Magnon-phonon anticrossing of shear waves travelling along the magnetisation

Student: A shear wave runs through a nickel film along its magnetisation, and at some wavenumber its frequency equals that of a spin wave. Why should the two curves not simply cross?

Lecturer: Because shear strain exerts a torque on the magnetisation, and a tilted magnetisation exerts a force on the lattice. Let us turn that into a frequency splitting, in SI units, from these premises.

The film is a laterally extended cubic crystal with its normal, the z axis, along [001]. An applied field B₀ along +z saturates it, so the unit vector m = M/M_s points along +z at rest. The displacement u(z,t) depends on z and t, and I follow a plane wave in the interior, leaving out reflections at the faces. Elasticity is linear and the amplitudes are small. The model has no magnetocrystalline anisotropy, no damping and no conduction currents. The magnetic field obeys magnetostatics.

Student: What do you take for the coupling? I have seen B₂ with and without a factor of 2.

Lecturer: I use engineering shear strains, e_xz = ∂u_x/∂z + ∂u_z/∂x and likewise for the other pairs. The magnetoelastic energy density is

W_me = B₁(m_x² e_xx + m_y² e_yy + m_z² e_zz) + B₂(m_x m_y e_xy + m_y m_z e_yz + m_z m_x e_xz).

With tensor shear strains, which are half as large, the same energy would carry 2B₂.

For u(z,t) the strains that survive are e_zz = ∂u_z/∂z, e_xz = ∂u_x/∂z and e_yz = ∂u_y/∂z. To first order m_z = 1, so the B₂ part becomes

B₂(m_x ∂u_x/∂z + m_y ∂u_y/∂z).

Student: And the longitudinal wave? You dropped B₁ rather quickly.

Lecturer: Its term is B₁ m_z² ∂u_z/∂z, with m_z² = 1 − m_x² − m_y². The 1 gives a uniform stress B₁, which exerts no force in the interior; the faces are held so that the static strain is zero. What remains is of third order in the wave amplitudes. Linear equations of motion come from second-order terms in the energy, so the longitudinal wave has no linear coupling to the spin wave. Its curve crosses the magnon curve without a gap.

Student: A film also has a demagnetising field. Won't the spin wave produce a dipolar field of its own?

Lecturer: At rest the field inside, multiplied by μ₀, is

b_i = B₀ − μ₀M_s.

For the wave, all fields depend on z alone. Zero curl of the dynamic field h gives ∂h_x/∂z = ∂h_y/∂z = 0. Zero divergence of h + M gives ∂h_z/∂z = −∂M_z/∂z, which vanishes to first order. Hence a plane wave with k ≠ 0 carries no dipolar field.

Now add exchange, with energy density A|∂m/∂z|². The second-order energy density of the transverse variables is

W = ½C₄₄[(∂u_x/∂z)² + (∂u_y/∂z)²] + ½M_s b_i(m_x² + m_y²) + A[(∂m_x/∂z)² + (∂m_y/∂z)²] + B₂(m_x ∂u_x/∂z + m_y ∂u_y/∂z).

Student: Then give me the equations of motion, one at a time.

Lecturer: First the lattice. The force density is minus the variational derivative of the energy with respect to u. Integration by parts moves the z derivative off the variation and changes the sign, so with mass density ρ

ρ ∂²u_x/∂t² = C₄₄ ∂²u_x/∂z² + B₂ ∂m_x/∂z,

and the same for y.

Next the magnetisation. With γ = gμ_B/ħ > 0 it obeys

∂m/∂t = −γ m × b,

where b has the static part b_i along z. Its transverse part comes from exchange and strain:

b_x = 2(A/M_s) ∂²m_x/∂z² − (B₂/M_s) ∂u_x/∂z,

and the same for y. Keeping first-order terms in the cross product gives

∂m_x/∂t = −γb_i m_y + γb_y,
∂m_y/∂t = +γb_i m_x − γb_x.

Student: Four coupled equations. Why would circular waves help?

Lecturer: Because they split the four into two independent pairs. Define u₊ = u_x + iu_y and m₊ = m_x + im_y. Adding i times each y equation to its x equation gives

ρ ∂²u₊/∂t² = C₄₄ ∂²u₊/∂z² + B₂ ∂m₊/∂z,
∂m₊/∂t = iγb_i m₊ − i(2γA/M_s) ∂²m₊/∂z² + i(γB₂/M_s) ∂u₊/∂z.

Let both vary as exp[i(ωt − kz)]. Here u₊ is a genuine complex combination, so the sign of ω has a meaning. For ω > 0 the vector turns from x towards y at fixed z, and for ω < 0 it turns the other way.

Student: So "helicity" here means the sense of rotation about M?

Lecturer: Yes. I take it at a fixed point, so it does not depend on the direction of travel. If handedness were defined relative to k instead, reversing k would swap the labels.

Inserting the plane wave, and writing c² = C₄₄/ρ and

ω_m(k) = γb_i + (2γA/M_s)k²,

we obtain

(ω² − c²k²) u₊ = (ikB₂/ρ) m₊,
(ω − ω_m) m₊ = −(ikγB₂/M_s) u₊.

Multiply the first equation by ω − ω_m and insert the second. The factors ik and −ik multiply to +k². A nonzero u₊ therefore requires

(ω² − c²k²)(ω − ω_m) = γB₂²k²/(ρM_s).   (1)

Define the rate κ = γB₂²/(C₄₄M_s). Since c² = C₄₄/ρ, the right-hand side is κc²k².

Student: A cubic can have complex roots. How do you know this one gives two waves rather than an instability?

Lecturer: The resting state has to be a minimum of the energy. For a uniform shear e along x and tilt m_x, the energy is ½C₄₄e² + B₂m_x e + ½M_s b_i m_x². This is positive for every nonzero pair if b_i > 0 and

B₂² < C₄₄M_s b_i,   (2)

which is the same as κ < γb_i. With A ≥ 0 we have ω_m ≥ γb_i, and so κ < ω_m.

Now take k > 0 and define P(ω) = (ω² − c²k²)(ω − ω_m) − κc²k². Then:

P(0) = c²k²(ω_m − κ) > 0,
P(ck) = P(ω_m) = −κc²k² < 0,
P(ω) → +∞ for ω → +∞, and P(ω) → −∞ for ω → −∞.

By continuity there is one root between zero and the smaller of ck and ω_m, one above the larger of them, and one below zero. A cubic has three roots, so these are all of them, and they are real.

Student: So the two positive branches can't touch?

Lecturer: They can't, for B₂ ≠ 0. One stays below both uncoupled curves and the other stays above both. Where the uncoupled curves cross, the coupled branches are still apart.

Student: How far apart? I want the factor of 2 justified.

Lecturer: Let the crossing be at k₀, with ck₀ = ω_m(k₀) = ω₀. Write ω = ω₀(1 + x). The left-hand side of (1) becomes ω₀³x²(2 + x), and the right-hand side is κω₀². Hence

x²(2 + x) = κ/ω₀ = 2a², where a² = κ/(2ω₀).   (3)

The 2 on the left comes from ω + ck₀ ≈ 2ω₀, because the elastic equation is of second order in time. For small a, the two roots near zero are x = ±a to leading order. The splitting at fixed wavenumber k₀ is then Δ = 2aω₀, or

Δ = √(2κω₀) = √[2γB₂²ω₀/(C₄₄M_s)].   (4)

Student: You replaced 2 + x by 2. That smells like an error of relative order a.

Lecturer: Each root does shift at that relative order, but the shifts cancel in the difference. Rewrite (3) as x = ±a(1 + x/2)^(−1/2) and expand the root as 1 − x/4 + 3x²/32. Iterating gives

x_upper = a − a²/4 + 5a³/32,
x_lower = −a − a²/4 − 5a³/32,

up to terms of order a⁴. The −a²/4 is common to both, so the difference is 2a(1 + 5a²/32) to this order. The first relative correction to (4) is 5a²/32.

Student: And where did the density go? It was in (1).

Lecturer: At the crossing k₀² = ω₀²/c² = ρω₀²/C₄₄, so the density cancels. It still determines the wavenumber at which the crossing occurs.

Student: Now the other sense of rotation. The same B₂ acts on it, so why no gap?

Lecturer: Put ω = −Ω with Ω > 0 into (1):

(Ω² − c²k²)(Ω + ω_m) = −κc²k².

The magnetic factor is now a sum of positive terms and cannot vanish, so there is no magnon curve for the sound wave to cross. Our root count says the same: there is one negative root for each k, hence one branch, and nothing for it to split from.

Student: But it isn't left untouched.

Lecturer: It is shifted. Near x = −2, equation (3) gives 4(x + 2) = 2a² to leading order, so at k₀

Ω = ω₀(1 − a²/2).

That is a shift of second order in a, while the matched sense splits at first order.

Student: Suppose my transducer shakes the film along x. Which case applies?

Lecturer: Both. With u_y = 0, u₊ = u_x, and cos ωt is half of exp(iωt) plus half of exp(−iωt). A linear displacement is therefore two circular ones of equal amplitude. The part that turns from x towards y meets the anticrossing, and the other part does not.

Student: One more objection. The transducer fixes the frequency, not the wavenumber. Does the film block a frequency band of width Δ?

Lecturer: No, and the case A = 0 shows the difference clearly. Then ω_m does not depend on k, and (1) can be solved for k²:

k² = (ω²/c²)(ω − ω_m)/(ω − ω_m + κ).

For ω > 0 this is negative when ω_m − κ < ω < ω_m, so a matched wave in that band decays in space instead of propagating. The blocked band has width κ, whereas Δ = √(2κω₀) compares two frequencies at one wavenumber. Their ratio is κ/Δ = √(κ/(2ω₀)) = a, so for small a the blocked band is much narrower than the splitting.

Student: Then put numbers in. A nickel film, driven at 10 GHz.

Lecturer: For the stiffness I take C₄₄ = 124.2 GPa, the room-temperature value for nickel listed by Blaschke. The other parameters are assumed, so the result belongs to a model film with the shear stiffness of nickel:

B₂ = 10 MPa (assumed)
M_s = 5 × 10⁵ A/m (assumed)
g = 2.2 (assumed)
ρ = 9000 kg/m³ (assumed)
A = 10⁻¹¹ J/m (assumed)

The shear speed is c = 3710 m/s. The drive frequency then puts the crossing at k₀ = ω₀/c = 16.9 rad/µm, a wavelength of 371 nm.

Student: What field brings the magnon there?

Lecturer: Solve ω_m(k₀) = ω₀ for the internal field:

b_i = ω₀/γ − 2(A/M_s)k₀² = 0.313 T.

Adding μ₀M_s = 0.628 T gives an applied field B₀ = 0.942 T. Condition (2) is met at this field.

For the splitting, κ/2π = 0.0496 GHz, and (4) gives

Δ/2π = 0.996 GHz.

Student: And the cubic itself, without the approximation?

Lecturer: Solved numerically at k₀, equation (1) puts the matched branches at 9.4957 GHz and 10.492 GHz. Their separation is 0.99622 GHz, against 0.99583 GHz from (4). The opposite sense has its one branch at 9.9876 GHz.

Student: So at fixed wavenumber the model film shows two frequencies for one sense of rotation and one for the other.

Lecturer: Yes. And by (4), with the material parameters fixed and the field retuned to the crossing, four times the drive frequency doubles the splitting.

How do the three branches run on either side of k₀? The plot shows the roots of (1) against wavenumber for the model film, with the applied field held at B₀ = 0.942 T. Each matched branch passes from one character to the other, sound to magnon or magnon to sound, and a gap stays open between them, while the opposite sense runs straight through the magnon curve.

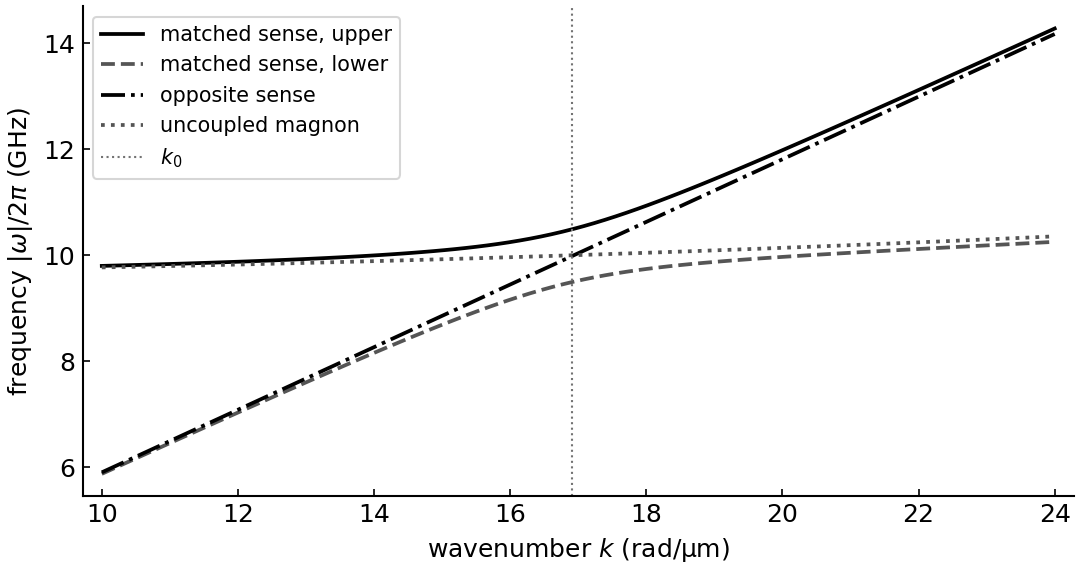

